# Comparator kickback on a shared ramp: margin comments

**On "a shared ramp".** $N$ column comparators compare their signal levels $v_k$ with one ramp node of capacitance $C$. A source drives the node through a resistance $R$. Without kicks the node voltage is $V_0(t)=st$ with $s>0$; the start-up transient has died out, and the origin of time is chosen so that the constant lag behind the source drops out. Lower levels are therefore reached first.

**On "kickback".** Column $k$ decides at time $t_k$, when the node first reaches $v_k$. It latches, so it decides once. Immediately after the decision it injects a charge $Q$, the same for every column and independent of the node voltage. A positive $Q$ raises the node. The levels are such that no kick carries the node to or past a level still to be reached. One kick is a step

$$q=\frac{Q}{C}.$$

**On "the error".** The ramp error is $e(t)=V(t)-V_0(t)$, with $e=0$ before the first kick. A column is affected by the value just before its own kick, written $e_k=e(t_k^-)$.

**On the numbers.** There are $N=$ 4000 columns, with $Q=$ 0.1 fC, $C=$ 200 pF and a recovery time constant $T=$ 20 ns, so $q=$ 500 nV. The model row has decisions equally spaced in time, $t_k=kd$ with $d=W/N$, over an assumed window $W=$ 200 ns. This gives $d=$ 50 ps. The assumed slope is $s=$ 0.1 mV/ns and the assumed counter period is 2.5 ns, so one code step is 0.250 mV.

## Wrong attempt: the following argument contains a false line

*Question: what ramp error does the middle column, $k=N/2$, see?*

1. Every column injects the same charge, so each kick has the size $q$.
2. The node recovers with time constant $T$, so the influence of a kick fades with its distance in time from the decision.
3. Summing over all other columns gives

$$e_k^{\text{wrong}}=q\sum_{i\neq k}e^{-|t_k-t_i|/T}.$$

4. With $x=e^{-d/T}$ the two geometric sums, one on each side of $k$, give

$$e_k^{\text{wrong}}=\frac{qx}{1-x}\left(2-x^{k-1}-x^{N-k}\right).$$

5. For $k=N/2$ this is 0.397 mV, or 1.59 code steps.

**This answer is wrong.** The algebra from line 3 to line 5 is consistent; the fault lies before it.

## The symptom

**On the first column.** Put $k=1$ into line 4. The result is 0.200 mV. Yet at $t_1$ no comparator has injected anything, and the premise says $e=0$ before the first kick. The formula reports a disturbance on an undisturbed node.

**On the mirror symmetry.** The expression in line 4 is unchanged when $k$ is replaced by $N+1-k$. It gives the first and the last column the same error, although the first decides before all the kicks of the others and the last decides after them.

**On a check that misses the fault.** For $k=N$ there are no later columns. The wrong sum then contains the earlier kicks alone and agrees with the causal sum. A test on the last column cannot reveal the slip; a test on the first column does.

## The faulty line

**On line 3.** The absolute value admits columns with $t_i>t_k$. These columns inject after column $k$ has latched, so they cannot change its decision.

**On what the absolute value does to the node.** Between kicks the ramp error must obey $\dot e+e/T=0$, as derived below. Before a kick at $t_i$, the two-sided term is $qe^{(t-t_i)/T}$. Inserting it gives

$$\dot e+\frac{e}{T}=\frac{2q}{T}\,e^{(t-t_i)/T}\neq 0 .$$

The term grows towards a kick that has not happened, and it needs a current that no element of the circuit supplies.

**On line 2.** "Distance in time" is the phrase that lets the fault in. Recovery is counted from the kick forwards: the quantity needed is the age $t_k-t_i$ of a kick, and a kick has an age once it has occurred.

## The mended derivation

**On "recovers with time constant $T$".** Let $u(t)$ be the source voltage. Current balance at the node reads

$$C\dot V=\frac{u-V}{R}+Q\sum_i\delta(t-t_i).$$

The undisturbed ramp obeys the same equation without the kicks. Subtracting the two removes $u$ and leaves

$$\dot e+\frac{e}{T}=q\sum_i\delta(t-t_i),\qquad T=RC .$$

The recovery time is thus the product of the source resistance and the node capacitance.

**On the delta function.** It stands for a rectangular current pulse of charge $Q$ and width $w$, in the limit $w\to0$. For a pulse that starts at time zero, the response at $t>w$ is

$$\frac{q}{w}\int_0^w e^{-(t-u')/T}\,du'\;\longrightarrow\;q\,e^{-t/T}.$$

**On the restriction to earlier kicks.** Multiply the equation for $e$ by $e^{t/T}$:

$$\frac{d}{dt}\left(e\,e^{t/T}\right)=q\sum_i e^{t_i/T}\,\delta(t-t_i).$$

Integrate from a time before the first kick, where $e=0$, up to $t_k^-$. A delta function contributes if its time lies inside this interval. Hence

$$\boxed{\,e_k=\frac{Q}{C}\sum_{t_i<t_k}e^{-(t_k-t_i)/T}\,}$$

The condition $t_i<t_k$ comes from the upper limit of the integral and needs no separate rule.

**On columns that decide together.** Columns with equal levels decide together, before any of their kicks. The strict inequality excludes their kicks from each other's sums, just as it excludes the column's own kick.

**On the equally spaced row.** The kicks seen by column $k$ have the ages $d,2d,\dots,(k-1)d$. Therefore

$$e_k=q\sum_{j=1}^{k-1}x^j=\frac{qx}{1-x}\left(1-x^{k-1}\right).$$

For $k=1$ the result is zero, as the premise demands. For $k=N/2$ it is 0.198 mV.

**On one crossing per level.** Between kicks the ramp rises at the rate $s-e/T$. Just after the kick of column $k$ the error is

$$e_k+q=\frac{q(1-x^k)}{1-x}<\frac{q}{1-x}.$$

In the model row this bound is 0.200 mV, which is below $sT=$ 2 mV. The ramp therefore rises throughout, and it passes each level once.

**On the plateau.** As $k$ grows, $e_k$ tends to $q/(e^{d/T}-1)$. The time average of the error over one spacing tends to a different value:

$$\frac1d\int_0^d\frac{q}{1-x}\,e^{-u'/T}\,du'=\frac{qT}{d}.$$

Each decision falls just before a kick, at the lowest point of the sawtooth, so it sees less than the average. Here the two values are 0.19975 mV and 0.20000 mV.

**On the sign of the code error.** At the decision $v_k=st_k+e_k$. The counter records the time $t_k$, which is read as the voltage $st_k$. Before rounding to a code, the recorded value is therefore off by

$$st_k-v_k=-e_k .$$

A positive kick on a rising ramp makes later columns decide too early and lowers their recorded values before rounding. Reversing the sign of $Q$ reverses the sign of $e_k$ for given decision times.

## The size of the slip

**On the middle column.** The causal error is 0.198 mV, or 0.794 code steps. The wrong attempt gave 0.397 mV, or 1.59 code steps. The slip adds 0.198 mV and inflates the answer by a factor of 2.00.

| Column | Causal $e_k$ in mV | Wrong $e_k$ in mV | Excess in mV |
|---|---:|---:|---:|
| $k=1$ | 0 | 0.200 | 0.200 |
| $k=N/2$ | 0.198 | 0.397 | 0.198 |
| $k=N$ | 0.200 | 0.200 | 0 |

**On why no single factor repairs the wrong answer.** The excess is the sum over later columns,

$$e_k^{\text{wrong}}-e_k=\frac{qx}{1-x}\left(1-x^{N-k}\right),$$

and it depends on the column's place in the order of decisions. Halving the wrong result would still leave the first column with an error it does not have, and it would make the last column wrong.

Removing the later columns from the sum lowers the wrong curve to the causal one, both drawn here against $k$ for the model row with $q=$ 500 nV, $d=$ 50 ps and $T=$ 20 ns. The causal error starts at zero and climbs to its plateau, whereas the wrong one starts near that plateau, rises to about twice its height and falls back at the end of the row. The gap between the curves is the excess, which closes only towards the last column.

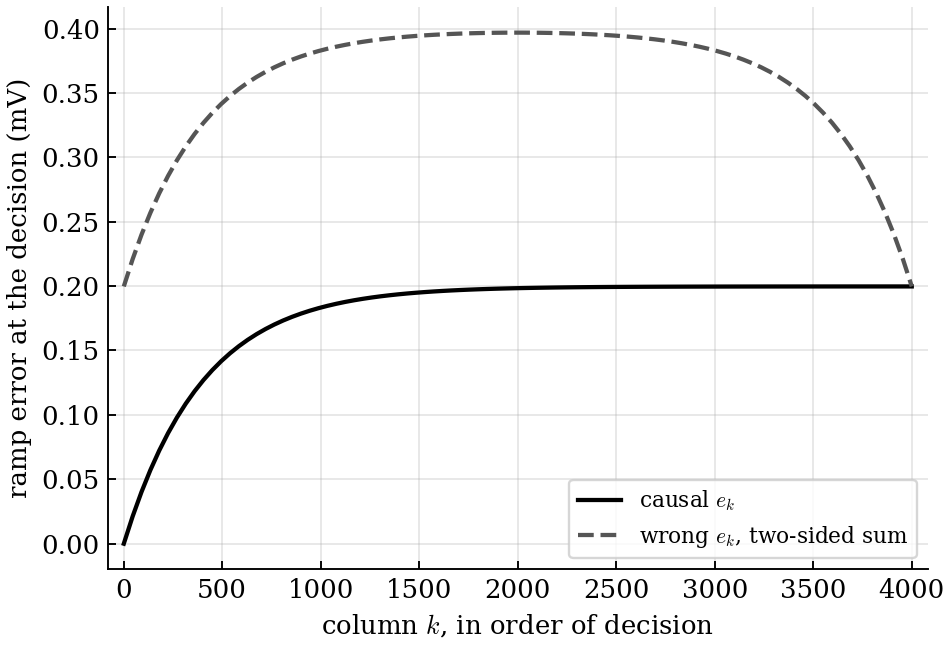

## From the ramp error to a streak

**On "scene content shifts other pixels".** Take one target pixel of fixed level and two versions of its row. Both contain a uniform patch of an assumed $M=$ 1000 columns. In row A the patch level lies an assumed $\Delta v=$ 1 mV below the target; in row B it lies the same amount above. All remaining columns have levels high enough to decide after the target in both rows.

In row B nothing precedes the target, so its error is zero. In row A the patch kicks the node by $Mq=$ 0.500 mV before the target decides. The target has not changed, yet its recorded value has. Scene content thus shifts pixels that decide later in the same row. If every row of a band has the levels of row A, the shift appears at the target's column in that band: this is the streak.

**On which time belongs in the exponent.** It is the actual decision time, which the error itself moves. Let $g$ be the delay from the patch decision to the target decision in row A. The patch decides on an undisturbed ramp, so

$$sg+Mq\,e^{-g/T}=\Delta v .$$

With $e=\Delta v-sg$ this becomes

$$e=Mq\,e^{-\Delta v/(sT)}\,e^{\,e/(sT)},$$

whose solution is

$$e=-sT\,W_0\!\left(-\frac{Mq}{sT}\,e^{-\Delta v/(sT)}\right).$$

Here $W_0$ is the principal branch of the Lambert function. It is the required branch because $Mq<sT$, so the ramp keeps rising after the kick and $e<sT$. The condition $Mq<\Delta v$ ensures that the kick itself does not carry the node past the target level.

The target's error in row A is 0.364 mV, or 1.46 code steps. Inserting the undisturbed delay $\Delta v/s$ into the exponent would give 0.303 mV. That value is too small because the raised ramp reaches the target sooner, when less of the kick has decayed.